## Worked problem: a thin silicon wafer bonded to its carrier in a bent state

### Statement

A silicon wafer of thickness $h_1$ = 50 µm is bonded to a silicon carrier of thickness $h_2$ = 775 µm. Both are (001) wafers of radius $a$ = 150 mm, and both are flat and free of stress before the process. The bonding tool bends each wafer separately into a spherical cap of the same curvature $k_0$ and the same sense, with the centre higher than the edge by $w_0$ = 10 µm. The thin wafer lies on top. The faces are joined in this state without slip, and the stack is then released from the tool.

The elastic constants of silicon are $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (compiled values, Oses 2018).

Find:

1. the curvature $k$ and the bow $w$ that the released stack retains;
2. the radial misregistration at the wafer edge between two patterns on the bonded faces, if the patterns coincide when both wafers are flat and their centres are aligned at bonding, and the largest tool bow $w_0$ that keeps this misregistration within 20 nm;
3. the stress at the four faces of the released stack;
4. the retained curvature and the misregistration if the upper wafer has the thickness $h_0$ = 775 µm at bonding and is thinned to $h_1$ from its outer face afterwards.

### Premises and conventions

The wafers are linear elastic plates. Strains are linear in the displacements, and straight normals to the plate stay straight and normal. The bond has no thickness and introduces no strain of its own. Release means that no external force or moment acts, weight included. At the edge, the force and the moment per unit length vanish, as plate theory requires.

The coordinate $z$ points upward from the bond interface. The thin wafer occupies $0<z<h_1$ and the carrier $-h_2<z<0$. The total thickness is $H=h_1+h_2$. Curvature is positive when the stack is convex upward, and tensile strain and stress are positive.

A cap of curvature $\kappa$ has the height profile $-\kappa r^2/2$ relative to its centre. The slope $-\kappa r$ turns the normals outward, so a point at distance $\zeta$ above an unstretched plane moves radially by $\kappa r\zeta$. The radial strain and the hoop strain are then both

$$\varepsilon=\kappa\,\zeta .$$

The strain is therefore equal in all in-plane directions. The free faces require $\sigma_{zz}=0$, that is, $2C_{12}\varepsilon+C_{11}\varepsilon_{zz}=0$. With this $\varepsilon_{zz}$ the in-plane stress becomes

$$\sigma=(C_{11}+C_{12})\,\varepsilon+C_{12}\,\varepsilon_{zz}=B\varepsilon,\qquad B=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

The data give $B$ = 180 GPa. This modulus relates equal strains to equal stresses along both in-plane axes, so a rotation of one wafer about its normal relative to the other leaves it unchanged.

### Solution 1: retained curvature

**The bent wafers before release.** Each wafer is bent separately by moments alone, so its own midplane is unstretched. The midplanes lie at $z=h_1/2$ and $z=-h_2/2$, and the strains are

$$\varepsilon_1=k_0\left(z-\frac{h_1}{2}\right),\qquad \varepsilon_2=k_0\left(z+\frac{h_2}{2}\right).$$

The curvatures of two parallel surfaces a distance $d$ apart differ by a term of order $k_0^2d$. This is of second order in the curvature and drops out of the linear theory, so one value $k_0$ serves for both wafers.

Each wafer carries zero net force. Its moment per unit width is therefore independent of the height about which it is taken. The tool holds the pair with the total moment

$$M_0=B\int_0^{h_1}\varepsilon_1 z\,dz+B\int_{-h_2}^{0}\varepsilon_2 z\,dz=\frac{Bk_0}{12}\left(h_1^3+h_2^3\right).$$

Bonding without slip changes neither the strains nor this moment. It changes the stiffness against further bending.

**The release.** After bonding, the two wafers deform as one plate. The strain added during release is continuous across the interface and linear in $z$:

$$\Delta\varepsilon=c+(k-k_0)(z-z_c),\qquad z_c=\frac{h_1-h_2}{2},$$

where $z_c$ is the midplane of the stack. The net force was zero before release and must be zero after it. The linear term integrates to zero over the stack, so the force condition reads $BcH=0$ and gives $c=0$. The moment condition is

$$\frac{Bk_0}{12}\left(h_1^3+h_2^3\right)+\frac{B(k-k_0)}{12}H^3=0 .$$

The modulus cancels, and

$$k=k_0\left[1-\frac{h_1^3+h_2^3}{H^3}\right].$$

Since $H^3-h_1^3-h_2^3=3h_1h_2H$, this becomes

$$\boxed{\,k=\frac{3h_1h_2}{(h_1+h_2)^2}\,k_0\,}$$

With $4h_1h_2=H^2-(h_1-h_2)^2$ the same result reads

$$\frac{k}{k_0}=\frac34\left[1-\left(\frac{h_1-h_2}{h_1+h_2}\right)^2\right].$$

The retained fraction thus has its maximum, 3/4, at equal thicknesses. It falls as the thicknesses become more unequal, because the separate stiffnesses then add up to a larger part of the bonded stiffness.

**Numbers.** At the edge the height profile gives $w_0=k_0a^2/2$. Hence

$k_0=2w_0/a^2$ = 2 × 10 µm / (150 mm)² = 8.89 × 10⁻⁴ m$^{-1}$.

The moment that the tool supplies before release is $M_0$ = 0.00622 N m per metre of width. The retained fraction is

$k/k_0$ = 3 × 50 µm × 775 µm / (825 µm)² = 0.171.

The retained curvature is therefore $k$ = 1.52 × 10⁻⁴ m$^{-1}$, which corresponds to a radius of curvature of 6590 m. The bow scales with the curvature at fixed radius $a$, so

$w=(k/k_0)\,w_0$ = 0.171 × 10 µm = 1.71 µm.

**Check by energy.** For equal in-plane strains the elastic energy per unit area is $U=B\int\varepsilon^2dz$. Call the final strain $\varepsilon_f$, so that the strain before release is $\varepsilon_f-\Delta\varepsilon$. The final stress has neither net force nor net moment, and $\Delta\varepsilon$ is linear in $z$. The integral of $\varepsilon_f\,\Delta\varepsilon$ over the stack therefore vanishes, and

$$U_0=U_f+B\int_{-h_2}^{h_1}(\Delta\varepsilon)^2dz=U_f+\frac{B(k_0-k)^2H^3}{12}.$$

With $U_0=Bk_0^2(h_1^3+h_2^3)/12$ and $k_0-k=k_0(h_1^3+h_2^3)/H^3$ it follows that

$$\frac{U_f}{U_0}=1-\frac{h_1^3+h_2^3}{H^3}=\frac{k}{k_0}.$$

The stack retains the same fraction of the bending energy as of the curvature. Here $U_0$ = 5.52 × 10⁻⁶ J/m² before release and $U_f$ = 9.44 × 10⁻⁷ J/m² after it.

### Solution 2: misregistration of the bonded faces

At the moment of bonding, the lower face of the thin wafer has the strain $\varepsilon_1(0)=-k_0h_1/2$, and the upper face of the carrier has $\varepsilon_2(0)=+k_0h_2/2$. The first face is compressed because it lies on the concave side of its wafer. The second is extended because it lies on the convex side.

Two marks that both have the radius $r$ on the flat wafers are therefore joined with a radial offset. The carrier mark lies farther out by

$$\delta(r)=\left[\varepsilon_2(0)-\varepsilon_1(0)\right]r=\varepsilon_m r,\qquad \varepsilon_m=\frac{k_0(h_1+h_2)}{2}.$$

The release adds the same strain to both faces, so it leaves $\delta$ unchanged to first order in the strains. At the edge, $k_0=2w_0/a^2$ gives

$$\delta(a)=\frac{w_0H}{a}.$$

For the present stack,

$\varepsilon_m$ = 3.67 × 10⁻⁷, and $\delta(a)$ = 10 µm × 825 µm / 150 mm = 55 nm.

The limit $\delta(a)\le\delta_{\max}$ with $\delta_{\max}$ = 20 nm restricts the bow of the tool to

$w_0\le\delta_{\max}a/H$ = 20 nm × 150 mm / 825 µm = 3.64 µm.

The misregistration depends on the sum of the thicknesses, whereas the retained curvature depends on their product as well. A small retained bow therefore does not imply a small misregistration. For fixed $w_0$, $a$ and $h_2$, the limit $h_1\to0$ gives $k\to0$ but $\delta(a)\to w_0h_2/a$.

### Solution 3: stresses after release

The final strain in each wafer is its strain before release plus $\Delta\varepsilon$. Multiplication by $B$ gives

$$\sigma_1(z)=-\frac B2\left[k_0h_2+k(h_1-h_2)\right]+Bkz,$$

$$\sigma_2(z)=\frac B2\left[k_0h_1-k(h_1-h_2)\right]+Bkz .$$

Both stresses have the slope $Bk$. At the interface the stress jumps by $\sigma_2(0)-\sigma_1(0)=Bk_0H/2=B\varepsilon_m$, which is the modulus times the strain misfit of Solution 2. The four face values are:

| Face | $z$ | Stress (kPa) |
|---|---|---|
| thin wafer, outer face | $h_1$ | −50.8 |
| thin wafer, bonded face | $0^+$ | −52.2 |
| carrier, bonded face | $0^-$ | 13.9 |
| carrier, outer face | $-h_2$ | −7.28 |

The thin wafer is compressed through its whole thickness. The carrier is in tension at the bond and in compression at its outer face.

Integration over each wafer gives the forces per unit width

$$N_1=-\frac{B(k_0-k)h_1h_2}{2},\qquad N_2=-N_1 .$$

Here $N_1$ = −2.57 N/m. The two forces act at the midplanes, a distance $H/2$ apart. Their couple balances the bending moments that the separate wafers still carry at curvature $k$:

$$\frac{B(k_0-k)h_1h_2H}{4}=\frac{Bk\left(h_1^3+h_2^3\right)}{12}.$$

This balance shows how the released stack stays curved without an external moment. The bond transmits equal and opposite membrane forces to the wafers, and their couple holds the wafers bent.

### Solution 4: thinning after bonding

The upper wafer now has the thickness $h_0$ when it is bent and bonded. Its midplane lies at $z=h_0/2$, so the strain misfit of the joined faces is

$$\varepsilon_m'=\frac{k_0(h_0+h_2)}{2}.$$

Thinning is taken to remove elastic material from the outer face without any damage layer. The stress-free shape of the remaining material is still flat, and the misfit at the bond remains $\varepsilon_m'$. The problem is then that of two flat layers with thicknesses $h_1$ and $h_2$ and a given misfit.

Let the final strain be $p+k'z$ in the upper layer and $p+\varepsilon_m'+k'z$ in the carrier. Zero force and zero moment require

$$pH+\varepsilon_m'h_2+\frac{k'}{2}\left(h_1^2-h_2^2\right)=0,$$

$$\frac p2\left(h_1^2-h_2^2\right)-\frac{\varepsilon_m'h_2^2}{2}+\frac{k'}{3}\left(h_1^3+h_2^3\right)=0 .$$

The first equation gives $p=-\varepsilon_m'h_2/H-k'(h_1-h_2)/2$. Inserted into the second, it leaves

$$-\frac{\varepsilon_m'h_1h_2}{2}+\frac{k'H^3}{12}=0,$$

and hence

$$k'=\frac{6\varepsilon_m'h_1h_2}{H^3}=\frac{3h_1h_2(h_0+h_2)}{(h_1+h_2)^3}\,k_0 .$$

For $h_0=h_1$ this reduces to the boxed result, which is thereby derived a second time. For $h_0>h_1$ the retained curvature is larger by the factor $(h_0+h_2)/(h_1+h_2)$. The misregistration grows by the same factor, since it is proportional to the misfit:

$$\delta'(a)=\frac{w_0(h_0+h_2)}{a}.$$

The factor is (775 µm + 775 µm) / 825 µm = 1.88. The two sequences compare as follows:

| Quantity | Thinned before bonding | Thinned after bonding |
|---|---|---|
| retained fraction of $k_0$ | 0.171 | 0.321 |
| retained curvature (m$^{-1}$) | 1.52 × 10⁻⁴ | 2.85 × 10⁻⁴ |
| retained bow (µm) | 1.71 | 3.21 |
| edge misregistration (nm) | 55 | 103 |

Both final stacks have the same thicknesses and the same elastic constants. They differ in the misfit stored at the bond, which is set by the thicknesses at the moment of bonding. The final thicknesses then determine how much curvature this misfit produces.

With thinning after bonding, the retained fraction of the curvature passes through a maximum at an intermediate final thickness, whereas with thinning before bonding it rises all the way to equal thicknesses. The figure shows both fractions against $h_1$ for a carrier of $h_2$ = 775 µm and, in the second sequence, an upper wafer of $h_0$ = 775 µm at bonding. The curves meet at $h_1=h_0$, where nothing is removed.

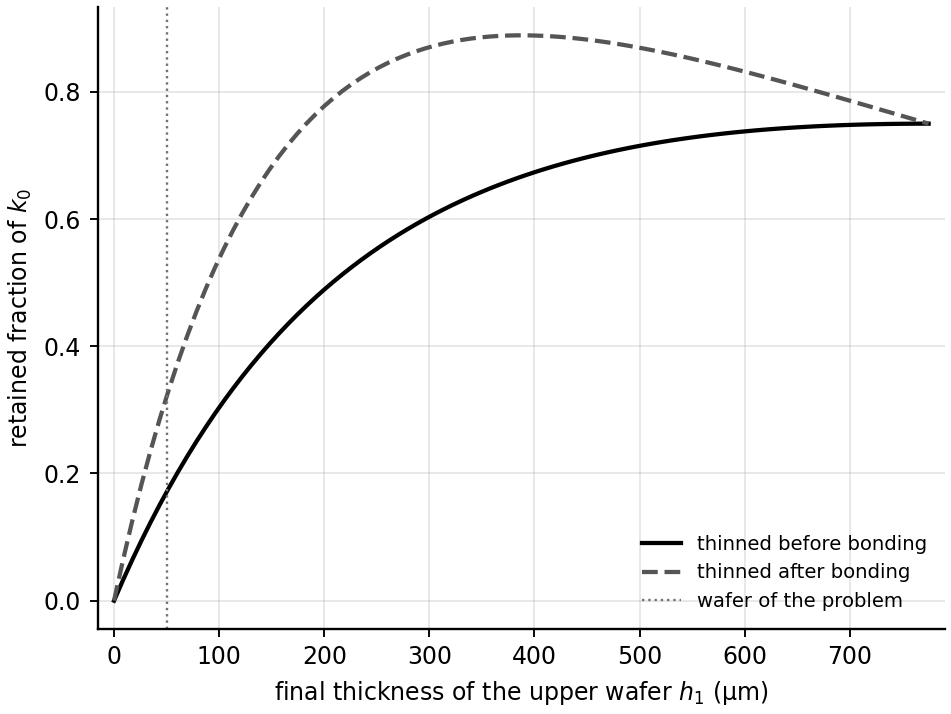

